## Residual metal with saturable cavity-wall sinks

A silicon wafer holds a fixed amount of a metal such as iron. The atoms are either dissolved in the crystal or bound to sites on the inner walls of a band of cavities. The number of wall sites is finite, so the walls can fill up. The quantity sought is the dissolved concentration $C$ left at equilibrium, given the total metal, the wafer thickness and the number and strength of the wall sites.

### Premises and notation

All amounts refer to unit wafer area unless stated otherwise.

- $W$ is the volume of silicon per wafer area, with the cavity voids left out. It is called the thickness.
- $C_t$ is the total number of metal atoms per volume of silicon, so that the wafer holds $WC_t$ atoms per area. No metal enters or leaves.
- $S$ is the number of wall sites per wafer area, and $s=S/W$ is the same number per volume of silicon.
- $\theta$ is the fraction of wall sites that are occupied.

The model rests on five premises.

1. The temperature $T$ is uniform, and the anneal lasts until the metal has reached equilibrium.
2. Dissolved atoms sit on equivalent interstitial sites of density $N$, at most one atom to a site, and the solution is dilute, $C\ll N$.
3. The wall sites are equivalent, and each holds at most one atom.
4. A metal atom has the free energy $g_s$ on an interstitial site and $g_w$ on a wall site. Both include vibrational and electronic parts but not the entropy of arrangement over the sites. They do not depend on position, on $C$ or on $\theta$.
5. No metal silicide is present at equilibrium. The condition for this is derived below.

The binding free energy is defined as $G_b=g_s-g_w$, which is positive when the wall site is the more favourable one.

### Free energy of the two reservoirs

Let $M$ wall sites hold $M\theta$ atoms. The number of arrangements is the binomial coefficient $\binom{M}{M\theta}$. For large $M$, Stirling's formula gives

$$\frac{1}{M}\ln\binom{M}{M\theta}\;\to\;-\theta\ln\theta-(1-\theta)\ln(1-\theta).$$

The free energy per wall site is therefore

$$f_w(\theta)=g_w\theta+k_BT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

The same count applies to the interstitial sites, with the occupied fraction $x=C/N$ in place of $\theta$. Since

$$(1-x)\ln(1-x)=-x+\tfrac12x^2+\dots,$$

the dilute solution has, to first order in $x$ beside the term $x\ln x$, the free energy per volume

$$f_s(C)=g_sC+k_BT\left[C\ln\frac{C}{N}-C\right].$$

Its second derivative, $f_s''=k_BT/C$, is positive. By Jensen's inequality, a uniform concentration then has a lower free energy than any non-uniform one with the same number of dissolved atoms. Likewise $f_w''=k_BT/[\theta(1-\theta)]$ is positive, so all wall sites share one mean occupation, whatever their depth in the band. Two numbers, $C$ and $\theta$, thus describe the equilibrium state.

### Equilibrium between solution and walls

The free energy per wafer area is

$$F=Wf_s(C)+Sf_w(\theta),$$

and conservation of metal requires

$$WC+S\theta=WC_t\quad\Longrightarrow\quad C=C_t-s\theta. \tag{1}$$

Along this constraint $dC/d\theta=-s=-S/W$, and hence

$$\frac{1}{S}\frac{dF}{d\theta}=f_w'(\theta)-f_s'(C)=-G_b+k_BT\ln\frac{\theta}{1-\theta}-k_BT\ln\frac{C}{N}. \tag{2}$$

A further derivative gives

$$\frac{1}{Sk_BT}\frac{d^2F}{d\theta^2}=\frac{1}{\theta(1-\theta)}+\frac{s}{C}>0. \tag{3}$$

The slope (2) tends to $-\infty$ as $\theta\to0$. At the upper end of the allowed range, either the walls become full, $\theta\to1$, or the solution becomes empty, $C\to0$. In both cases the slope tends to $+\infty$. By (3) it rises steadily in between, so it vanishes at one point, and that point is the minimum of $F$.

Setting (2) to zero gives the Langmuir relation

$$\frac{\theta}{1-\theta}=\frac{C}{K},\qquad \theta=\frac{C}{C+K},\qquad K=N\exp\left(-\frac{G_b}{k_BT}\right). \tag{4}$$

In this convention the Langmuir constant $K$ is a concentration: it is the dissolved concentration at which half of the wall sites are occupied. A small $K$ means strong binding.

### The quadratic and its positive root

Inserting $\theta$ from (4) into the balance (1) gives

$$C_t=C+\frac{sC}{C+K}. \tag{5}$$

Multiplication by $C+K$, which is positive, leads to

$$C_tC+C_tK=C^2+KC+sC,$$

and, with all terms on one side,

$$\boxed{\,C^2+\left(K+\frac{S}{W}-C_t\right)C-KC_t=0\,} \tag{6}$$

The product of the two roots is $-KC_t<0$, so the roots are real and of opposite sign. A concentration cannot be negative, so the positive root is the physical one. Call the left side of (6) $p(C)$. Then $p(0)=-KC_t<0$ and $p(C_t)=sC_t>0$, which places the positive root between $0$ and $C_t$, as conservation of metal demands.

With the abbreviation $b=K+s-C_t$, the root is

$$C=\frac{-b+\sqrt{b^2+4KC_t}}{2}=\frac{2KC_t}{b+\sqrt{b^2+4KC_t}}. \tag{7}$$

The second form follows from the first on multiplying numerator and denominator by $b+\sqrt{b^2+4KC_t}$. For $b>0$ it avoids the subtraction of two nearly equal numbers.

### Light load, overload and the passage between them

**Light load.** As $C_t\to0$ at fixed $K$ and $s$, the concentration $C$ also tends to zero, and (5) reduces to $C_t=C(1+s/K)$. Thus

$$\frac{C}{C_t}\to\frac{K}{K+s}. \tag{8}$$

The walls then act as a sink of fixed strength, which lowers the dissolved concentration by the factor $1+s/K$.

**Strong binding.** As $K\to0$ at fixed $C_t$ and $s$, the first form of (7) becomes

$$C\to\tfrac12\left(C_t-s+|C_t-s|\right)=\max(C_t-s,\,0). \tag{9}$$

The walls take up all the metal as long as there are sites for it, and the surplus stays dissolved.

**Equal numbers.** When there are as many metal atoms as wall sites, $C_t=s$ and $b=K$. Equation (7) then gives

$$C=\sqrt{Ks}\left[\sqrt{1+\frac{K}{4s}}-\sqrt{\frac{K}{4s}}\right]. \tag{10}$$

For $K\ll s$ the bracket tends to one and $C\to\sqrt{Ks}$. The residual concentration then varies as the square root of $K$, whereas under light load with $K\ll s$ it is proportional to $K$.

**Bounds.** For every positive $C$, the denominator in (5) exceeds $K$, so that $C_t<C(1+s/K)$. Also $\theta<1$, so that $C_t<C+s$. Together,

$$C>\frac{KC_t}{K+s}\qquad\text{and}\qquad C>C_t-s. \tag{11}$$

The fixed-strength formula (8), used at finite load, therefore underestimates the residual metal.

**Response to added metal.** Differentiating (5) with respect to $C$ and inverting gives

$$\frac{dC}{dC_t}=\left[1+\frac{sK}{(C+K)^2}\right]^{-1}. \tag{12}$$

This is the share of a small addition of metal that stays in solution. It is positive and increases with $C$, from $K/(K+s)$ at $C=0$ towards one as the walls fill.

**Sites needed for a target.** Solving (5) for $s$ and multiplying by $W$ gives the number of sites that leaves a chosen concentration $C<C_t$:

$$S=W\,\frac{(C_t-C)(C+K)}{C}. \tag{13}$$

### The condition for no silicide

Let $g_p$ be the free energy per metal atom of a bulk silicide in contact with silicon, including the change in free energy of the silicon atoms taken up from the crystal. Interface energy is left out. The solubility $C_\mathrm{sol}$ is the dissolved concentration in equilibrium with this silicide, so that

$$g_p=f_s'(C_\mathrm{sol})=g_s+k_BT\ln\frac{C_\mathrm{sol}}{N}.$$

At the equilibrium found above, solution and walls have the same chemical potential, $f_s'(C)=f_w'(\theta)$. Moving a small amount of metal from either reservoir into silicide therefore changes the free energy, per atom, by

$$g_p-f_s'(C)=k_BT\ln\frac{C_\mathrm{sol}}{C}. \tag{14}$$

If $C<C_\mathrm{sol}$, this change is positive. The total free energy is convex in $C$ and $\theta$ and linear in the amount of silicide, and the balance of metal is linear, so a positive first-order change in this direction ensures that the silicide-free state is the minimum. Silicide present at the start of the anneal has then dissolved by the time equilibrium is reached.

If the root of (6) exceeds $C_\mathrm{sol}$, the change (14) is negative and silicide forms. Equilibrium with silicide present requires (14) to vanish, which fixes the dissolved concentration at $C=C_\mathrm{sol}$. Equation (6) no longer applies, because part of the metal is in a third reservoir.

By (12), $C$ rises with $C_t$. The condition $C<C_\mathrm{sol}$ can therefore be written as a limit on the total metal, found by putting $C=C_\mathrm{sol}$ in (5):

$$C_t<C_t^\mathrm{max}=C_\mathrm{sol}+\frac{S}{W}\,\frac{C_\mathrm{sol}}{C_\mathrm{sol}+K}. \tag{15}$$

The total metal may thus exceed the solubility without silicide at equilibrium, provided that the walls hold enough of it.

### Illustration: iron at a cavity band at 800 °C

Consider a model silicon wafer of thickness $W$ = 0.5 mm that contains 9 × 10¹³ iron atoms per cm$^2$. The total per volume is $C_t$ = 1.80 × 10¹⁵ cm$^{-3}$. The remaining parameters are assumed:

- wall sites, $S$ = 10¹⁴ cm$^{-2}$
- interstitial sites, $N$ = 5 × 10²² cm$^{-3}$
- binding free energy, $G_b$ = 2.5 eV
- solubility beside silicide, $C_\mathrm{sol}$ = 2 × 10¹² cm$^{-3}$

The results below belong to this model.

The temperature is $T$ = (800 + 273.15) K = 1073.15 K, and $k_BT$ = 0.09248 eV. Equation (4) gives

$K$ = 9.09 × 10¹⁰ cm$^{-3}$,

and the site number per volume is $S/W$ = 2.00 × 10¹⁵ cm$^{-3}$. The coefficient in (6) is then $b$ = 2.00 × 10¹⁴ cm$^{-3}$, and the second form of (7) yields

$C$ = 8.14 × 10¹¹ cm$^{-3}$.

The wall occupation is $\theta=C/(C+K)$ = 0.8996. Per wafer area, the walls hold 8.996 × 10¹³ cm$^{-2}$ and the solution holds 4.07 × 10¹⁰ cm$^{-2}$, which together make up the total. The dilute premise is met, with $C/N$ = 1.63 × 10⁻¹¹.

The root lies below the assumed solubility, so no silicide is present at equilibrium. Equivalently, the total lies below the limit from (15), $C_t^\mathrm{max}$ = 1.915 × 10¹⁵ cm$^{-3}$. Without the cavity band the same total would exceed the solubility, silicide would form, and the dissolved concentration would stay at $C_\mathrm{sol}$. The band lowers it from there by a factor of 2.46.

The effect of saturation shows in three comparisons:

| Quantity | Walls of fixed strength | Saturable walls |
|---|---|---|
| Dissolved iron $C$ (cm$^{-3}$) | 8.18 × 10¹⁰ | 8.14 × 10¹¹ |
| Ratio $C/C_t$ | 4.54 × 10⁻⁵ | 4.52 × 10⁻⁴ |
| Share of added iron left dissolved, $dC/dC_t$ | 4.54 × 10⁻⁵ | 0.00449 |

The fixed-strength formula (8) underestimates the dissolved iron by a factor of 9.96, in the direction required by (11).

Saturable walls and walls of fixed strength are compared in the figure, which shows the dissolved iron against the total iron per wafer area at 800 °C, with $W$ = 0.5 mm, $S$ = 10¹⁴ cm$^{-2}$, $N$ = 5 × 10²² cm$^{-3}$, $G_b$ = 2.5 eV and $C_\mathrm{sol}$ = 2 × 10¹² cm$^{-3}$ held fixed. The two curves nearly coincide at light load and separate as the sites fill. Near full occupation the curve for saturable walls climbs steeply, until silicide forms and holds it at $C_\mathrm{sol}$.

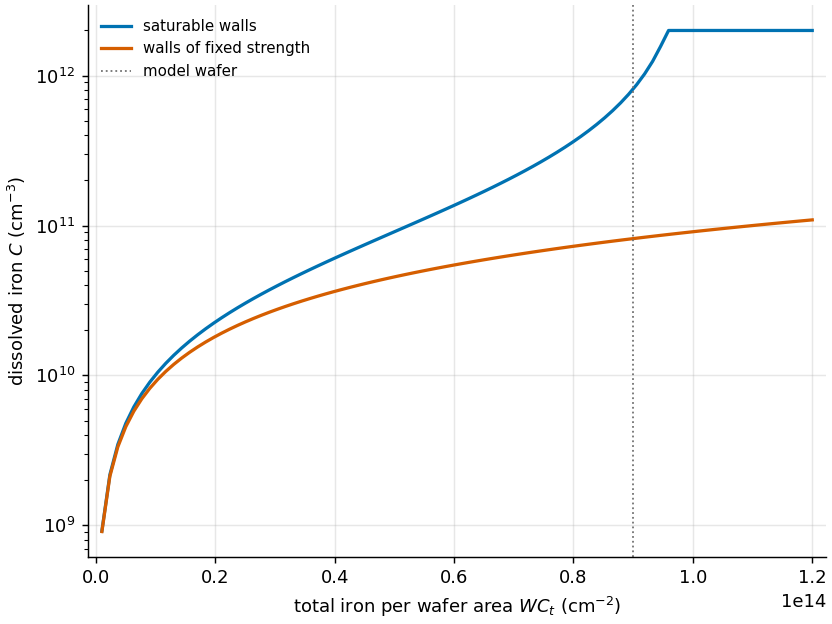

If the target is a dissolved concentration of 10¹¹ cm$^{-3}$ with the same total iron, (13) calls for $S$ = 1.72 × 10¹⁴ cm$^{-2}$. That is 1.72 times the assumed number of sites, and it lowers the residual concentration by a factor of 8.14.